# Local stress from a smeared momentum balance, and a vacancy in a clamped aluminium line

**Conventions.** Atoms $i$ have mass $m$, positions $\mathbf r_i$ and velocities $\mathbf v_i$. They interact through a differentiable pair potential $\phi(r)$. I write $\mathbf r_{ij}=\mathbf r_i-\mathbf r_j$ and $r_{ij}=|\mathbf r_{ij}|$. In a bond sum, $r_a$ is a component of $\mathbf r_{ij}$. Tension is positive, and a repeated index $b$ under a derivative is summed. The smearing function $\psi$ is smooth, decays at infinity and satisfies $\int\psi\,d^3x=1$. The smeared densities are

$$\rho(\mathbf x)=\sum_i m\,\psi(\mathbf x-\mathbf r_i),\qquad p_a(\mathbf x)=\sum_i m v_{ia}\,\psi(\mathbf x-\mathbf r_i).$$

The velocity field is $\mathbf v(\mathbf x)=\mathbf p/\rho$. I require the continuum balance without body force,

$$\partial_t p_a=\partial_b(\sigma_{ab}-\rho v_a v_b).$$

## Problem 1: the kinetic part

*Differentiate $p_a$ in time and find what the motion of the atoms contributes to $\sigma_{ab}$.*

**Solution.** The time derivative acts on $\mathbf v_i$ and on $\mathbf r_i$ inside $\psi$:

$$\partial_t p_a=\sum_i F_{ia}\,\psi(\mathbf x-\mathbf r_i)-\partial_b\sum_i m v_{ia}v_{ib}\,\psi(\mathbf x-\mathbf r_i).$$

I split off the local mean, $\mathbf v_i=\mathbf v(\mathbf x)+\mathbf w_i$. The definition of $\mathbf v(\mathbf x)$ gives $\sum_i m\mathbf w_i\psi(\mathbf x-\mathbf r_i)=0$, so the cross terms vanish:

$$\sum_i m v_{ia}v_{ib}\,\psi=\rho v_av_b+\sum_i m w_{ia}w_{ib}\,\psi .$$

The first term is the convective flux of the balance law. The second gives $\sigma^{\rm kin}_{ab}=-\sum_i m w_{ia}w_{ib}\,\psi(\mathbf x-\mathbf r_i)$.

## Problem 2: the force part

*Write the smeared force density as a divergence.*

**Solution.** The force of $j$ on $i$ is $\mathbf f_{ij}=-\phi'(r_{ij})\,\mathbf r_{ij}/r_{ij}=-\mathbf f_{ji}$. Pairing the two ends of each bond gives

$$\sum_i F_{ia}\psi(\mathbf x-\mathbf r_i)=\sum_{i<j}f_{ij,a}\,[\psi(\mathbf x-\mathbf r_i)-\psi(\mathbf x-\mathbf r_j)].$$

I join the ends by a straight line and define the bond function

$$B_{ij}(\mathbf x)=\int_0^1\psi(\mathbf x-\mathbf r_i+s\,\mathbf r_{ij})\,ds .$$

The integrand is $\psi(\mathbf x-\mathbf r_i)$ at $s=0$ and $\psi(\mathbf x-\mathbf r_j)$ at $s=1$. Its $s$-derivative is $r_b\,\partial_b\psi$, so

$$\psi(\mathbf x-\mathbf r_i)-\psi(\mathbf x-\mathbf r_j)=-\partial_b\,[r_b B_{ij}(\mathbf x)].$$

This minus sign cancels the one in $\mathbf f_{ij}$. Together with Problem 1 I get

$$\boxed{\;\sigma_{ab}(\mathbf x)=-\sum_i m w_{ia}w_{ib}\,\psi(\mathbf x-\mathbf r_i)+\sum_{i<j}\phi'(r_{ij})\frac{r_ar_b}{r_{ij}}B_{ij}(\mathbf x)\;}$$

The balance law contains only the divergence of $\sigma$, so it would also admit an added divergence-free tensor. The straight path is my choice that selects this form.

## Problem 3: the volume average

*Average the field over a periodic cell of volume $V$.*

**Solution.** Integrating the periodic field over one cell equals integrating the terms of one cell's atoms and bonds over all space. Since $\int\psi\,d^3x=1$, also $\int B_{ij}\,d^3x=1$. If $\mathbf v(\mathbf x)$ is uniform, the $\mathbf w_i$ do not depend on $\mathbf x$, and

$$\langle\sigma_{ab}\rangle=\frac1V\Big[-\sum_i m w_{ia}w_{ib}+\sum_{i<j}\phi'(r_{ij})\frac{r_ar_b}{r_{ij}}\Big],$$

with each atom and each bond of the cell counted once. This is the virial stress. If $\mathbf v(\mathbf x)$ varies, the same integration gives the virial expression with the full $\mathbf v_i$ for $\langle\sigma_{ab}-\rho v_av_b\rangle$.

## Problem 4: the bond function of a Gaussian

*Evaluate $B$ for $\psi(\mathbf x)=(\pi b^2)^{-3/2}e^{-x^2/b^2}$.*

**Solution.** Let $h$ be the distance from $\mathbf x$ to the line of the bond, and let $z_1<z_2$ be the coordinates of its ends along that line, measured from the foot of the perpendicular. Then $r=z_2-z_1$, and

$$B=\frac{e^{-h^2/b^2}}{(\pi b^2)^{3/2}\,r}\int_{z_1}^{z_2}e^{-z^2/b^2}dz=\frac{e^{-h^2/b^2}}{2\pi b^2 r}\Big[\operatorname{erf}\frac{z_2}{b}-\operatorname{erf}\frac{z_1}{b}\Big].$$

## Problem 5: a clamped aluminium line without a vacancy

*An aluminium line is cooled by 100 K from a stress-free state, in surroundings taken as rigid and of fixed size. Build a spring model and find its stress.*

**Solution.** I take the compiled expansion coefficient, 23.1 ppm/K (Kaye and Laby Online), as constant over the drop. To first order the clamp imposes the isotropic strain $\varepsilon=\alpha\Delta T=$ 0.00231.

My model is a static fcc crystal with nearest-neighbour springs $\phi=\tfrac12k(r-d)^2$. The free crystal after cooling has an assumed lattice parameter $a=$ 0.4 nm, so $d=a/\sqrt2=$ 0.283 nm. The atoms are at rest, hence $\mathbf w_i=0$. I keep first order in $\varepsilon$ throughout. Every bond then carries the tension $\tau=kd\varepsilon$. There are 6 bonds per atom and the atomic volume is $\Omega=a^3/4=d^3/\sqrt2$. One third of the trace of the virial stress is

$$\sigma_0=\frac{6\,\tau d}{3\,\Omega}=\frac{2\sqrt2\,\tau}{d^2}=\frac{4k\varepsilon}{a}.$$

Hooke's law for a cubic crystal under isotropic strain gives $\sigma_0=(C_{11}+2C_{12})\varepsilon$. Equating the two fixes $k=a(C_{11}+2C_{12})/4$. With the compiled $C_{11}=$ 106.75 GPa and $C_{12}=$ 60.41 GPa (Blaschke), I find $k=$ 22.8 N/m, $\tau=$ 14.9 pN and $\sigma_0=$ 526 MPa.

For the local field I choose $b=d$. In a Fourier series over reciprocal vectors $\mathbf G$, the bond average contributes a phase factor of modulus at most 1. The ripple of the mean stress, relative to $\sigma_0$, is therefore bounded by $\sum_{\mathbf G\ne0}e^{-G^2d^2/4}$, which evaluates to 3.0 × 10⁻⁶. I set the background to $\sigma_0$ everywhere.

## Problem 6: relaxation around the vacancy

*Remove one atom. Let its 12 neighbours move, with all other atoms held at their places in the strained crystal.*

**Solution.** A neighbour sits at $d\,\mathbf n$ from the vacancy. It has lost an inward pull $\tau$, so a net outward force $\tau$ acts on it. I take the displacement with the cubic symmetry of these forces: each neighbour moves outward by $u$.

- Its 4 bonds to other atoms of the shell each lengthen by $u$ and point at cosine $-1/2$ to $\mathbf n$. They contribute $-2ku$ to the outward force.
- Its 7 bonds to held atoms, with cosines $c$ to $\mathbf n$, contribute $-ku\sum c^2$. The cosines are 1 (once), $1/2$ (four times) and 0 (twice), which gives $-2ku$.

Balance requires $\tau=4ku$, so

$$u=\frac{\tau}{4k}=\frac{\varepsilon d}{4}=\text{0.163 pm}.$$

A bond to a held atom changes its tension by $-kuc$. The changes $\Delta t$ are already of first order in $\varepsilon$, so the geometry can be that of the unstrained lattice. Let $y(s)$ be the distance from the vacancy to the bond point at $0\le s\le1$.

| Bonds | Number | $\Delta t/\tau$ | $y^2/d^2$ |
|---|---|---|---|
| vacancy to shell (removed) | 12 | $-1$ | $s^2$ |
| within the shell | 24 | $1/4$ | $3/4+(s-1/2)^2$ |
| shell to held atoms, $c=1$ | 12 | $-1/4$ | $(1+s)^2$ |
| shell to held atoms, $c=1/2$ | 48 | $-1/8$ | $3/4+(s+1/2)^2$ |

The bonds with $c=0$ keep their tension. The forces that hold the outer atoms enter the momentum balance as a body force, and $\sigma$ keeps its bond sum.

## Problem 7: the stress field around the vacancy

*Find the mean stress $\tfrac13\operatorname{tr}\sigma$ at the vacant site, its average over spheres of radius $R$ around that site, and its effect on the virial stress.*

**Solution.** The trace of $r_ar_b/r$ is $d$ for each bond, so the change of mean stress is $\tfrac d3\sum\Delta t\,B$. At the vacant site I insert the Gaussian $B$ with $b=d$. The removed bonds have $h=0$ and ends at $0$ and $d$. The bonds within the shell have $h^2=3d^2/4$ and ends at $\pm d/2$. The last two rows run from $d$ to $2d$ with $h=0$, and from $d/2$ to $3d/2$ with $h^2=3d^2/4$. The sum is

$$\Delta\sigma(0)=\frac{\tau}{2\pi d^2}\Big[-3\operatorname{erf}1-\operatorname{erf}2+e^{-3/4}\big(6\operatorname{erf}\tfrac12-2\operatorname{erf}\tfrac32\big)\Big].$$

Without relaxation only the first row of the table acts, and the bracket would be $-4\operatorname{erf}1$.

For $R>0$ I average the Gaussian over the sphere. A bond point at distance $y$ then contributes

$$K(R,y)=\frac{e^{-(R^2+y^2)/d^2}}{(\pi d^2)^{3/2}}\,\frac{\sinh(2Ry/d^2)}{2Ry/d^2}.$$

With $N$ the number of bonds in each row of the table,

$$\Delta\bar\sigma(R)=\frac d3\sum_{\rm rows}N\,\Delta t\int_0^1K(R,y(s))\,ds .$$

| $R/d$ | Change (MPa) | Mean stress (MPa) |
|---|---|---|
| 0 | −87.6 | 438 |
| 1 | −41.6 | 484 |
| 2 | −6.90 | 519 |
| 3 | −0.504 | 525 |

The vacancy relieves the tension, and the relief shrinks from each listed radius to the next. Without relaxation the change at the vacant site would be −99.7 MPa, so relaxation weakens the relief there.

Relaxation weakens the relief near the vacant site but strengthens it farther out, and the two curves cross between $R=d$ and $R=2d$. They show $\Delta\bar\sigma(R)$ with the relaxed shell and with the removed bonds alone, both for cooling by 100 K and the smearing width $b=d$.

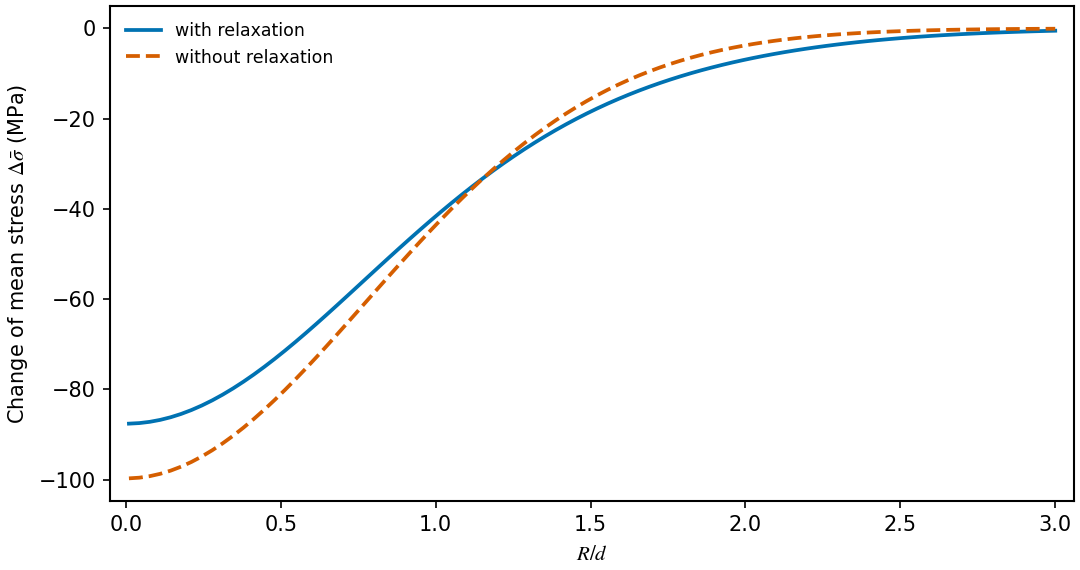

Over all space, each $B$ integrates to 1. The table gives $\sum\Delta t=(-12+6-3-6)\tau=-15\tau$, hence

$$\int\Delta\sigma\,d^3x=-5\,\tau d=-\tfrac52\,\sigma_0\Omega .$$

The removed bonds alone would give $-4\tau d=-2\sigma_0\Omega$. Relaxation therefore reduces the relief at the site but increases its integral. For one vacancy in a clamped cell of $M$ sites that contains all the changed bonds, the virial average of the mean stress is

$$\langle\sigma\rangle=\sigma_0\Big(1-\frac{5}{2M}\Big).$$

These values belong to the spring model with one relaxed shell, to first order in $\varepsilon$. The local values also depend on the chosen width $b=d$, whereas the integral does not.